# Second-bit coupling in a silicon fin: response to spacing, thickness and packet width

## Question

A thin silicon fin with natural length $\lambda$ = 7 nm stores two equal electron packets with centres $d$ = 40 nm apart. Each has an assumed width $w$ = 10 nm and an assumed strength $V_0$ = 1 V, the threshold shift its sheet charge would cause if it covered the whole channel. The second-bit coupling $r$ is the far packet's barrier contribution at the near packet's centre, divided by the near packet's own.

Predict, then calculate, the response of $r$ to each separate change:

- (a) The spacing shrinks by $\delta$ = 10 nm.
- (b) The fin thickness is halved at fixed gate capacitance per area.
- (c) Both packets widen by $\Delta w$ = 10 nm at fixed centres.
- (d) They widen equally at fixed gap $d-w$.
- (e) Both stored charges double.

## Solution

### Model

Assume no mobile channel charge, a potential uniform across the fin, junctions infinitely far away, and uniform, non-overlapping packets ($d\ge w$), identical on both gated faces. The fin has thickness $t$, permittivity $\varepsilon$ and gate capacitance $C$ per area on each face.

Let $u(x)$ be the drop in channel potential caused by the packets, so the electron barrier rises by $qu$, with $q$ the elementary charge. Gauss's law for a slice gives the linear quasi-two-dimensional equation

$$\lambda^2u''-u=-V(x),\qquad \lambda^2=\frac{\varepsilon t}{2C},$$

where $V=V_0$ within a packet and zero elsewhere. The decaying Green's function is $e^{-|x-x'|/\lambda}/(2\lambda)$. Integrating it over each packet, with $x=0$ at the near centre and $a=w/(2\lambda)$, gives

$$u_{\rm near}=V_0(1-e^{-a}),\qquad u_{\rm far}=V_0e^{-d/\lambda}\sinh a.$$

Since $\sinh a=(1-e^{-a})(1+e^a)/2$,

$$r=e^{-d/\lambda}\,\frac{1+e^{w/(2\lambda)}}{2}.$$

Initially $u_{\rm near}$ = 510 mV, $u_{\rm far}$ = 2.56 mV and $r_0$ = 0.00502.

### Reasoning

With $k=1/\lambda$ and $s=1/(1+e^{-a})$,

$$\frac{\partial\ln r}{\partial d}=-\frac1\lambda,\qquad \frac{\partial\ln r}{\partial k}=-\left(d-\frac{sw}{2}\right),\qquad \frac{\partial\ln r}{\partial w}=\frac{s}{2\lambda}.$$

Because $1/2<s<1$, integrating these derivatives fixes or brackets each response.

**(a) Increase.** The far packet's tail is sampled closer to its source, while $u_{\rm near}$ is unchanged. The factor is $e^{\delta/\lambda}$, independent of width.

**(b) Decrease.** The natural length falls to $\lambda/\sqrt2$ = 4.95 nm, so $k$ rises by $\Delta k=(\sqrt2-1)/\lambda$. The faster decay attenuates distant charge more than nearby charge. The factor lies between $e^{-(d-w/4)\Delta k}$ and $e^{-(d-w/2)\Delta k}$.

**(c) Increase.** The far packet's inner edge approaches the observation point, while the near packet gains charge farther from its own centre. The factor lies between $e^{\Delta w/(4\lambda)}$ and $e^{\Delta w/(2\lambda)}$.

**(d) Decrease.** This is (c) with $d$ increased by $\Delta w$. The extra factor $e^{-\Delta w/\lambda}$ outweighs the upper bound in (c), leaving a factor between $e^{-3\Delta w/(4\lambda)}$ and $e^{-\Delta w/(2\lambda)}$.

**(e) No change.** By linearity both contributions double, and $V_0$ cancels.

### Calculation

| Change | Predicted $r/r_0$ | Calculated $r$ | Calculated $r/r_0$ |
|---|---|---|---|
| (a) closer packets | 4.17 | 0.0209 | 4.17 |
| (b) thinner fin | 0.109 to 0.126 | 5.79 × 10⁻⁴ | 0.115 |
| (c) wider, fixed centres | 1.43 to 2.04 | 0.00853 | 1.70 |
| (d) wider, fixed gap | 0.343 to 0.490 | 0.00204 | 0.407 |
| (e) doubled charge | 1 | 0.00502 | 1 |

In this model, thinning the fin gives the largest reduction among the five changes. Since $V_0$ cancels, row (c) also describes packets that spread uniformly to the new width at constant total charge.

The coupling falls along a straight line when $r$ is plotted logarithmically against the spacing $d$, with a slope set by the natural length alone. Starting from $\lambda$ = 7 nm and $w$ = 10 nm, halving the thickness steepens the line, whereas widening the packets to 20 nm only shifts it upward. Cases (b) and (c) are read at $d$ = 40 nm, case (a) on the original line at 30 nm, and case (d) on the wide-packet line at 50 nm, where it has already dropped below $r_0$.

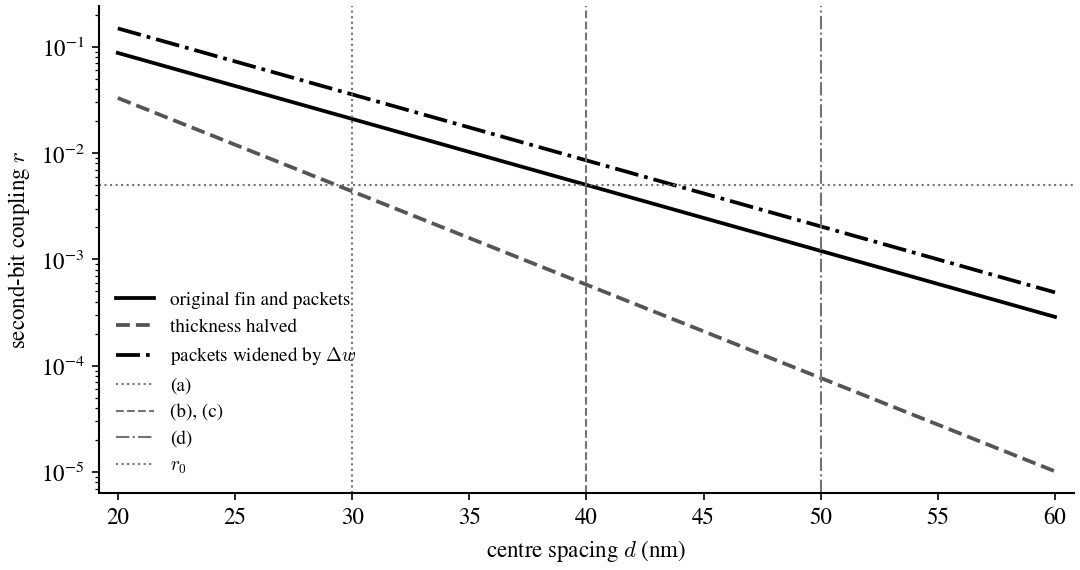

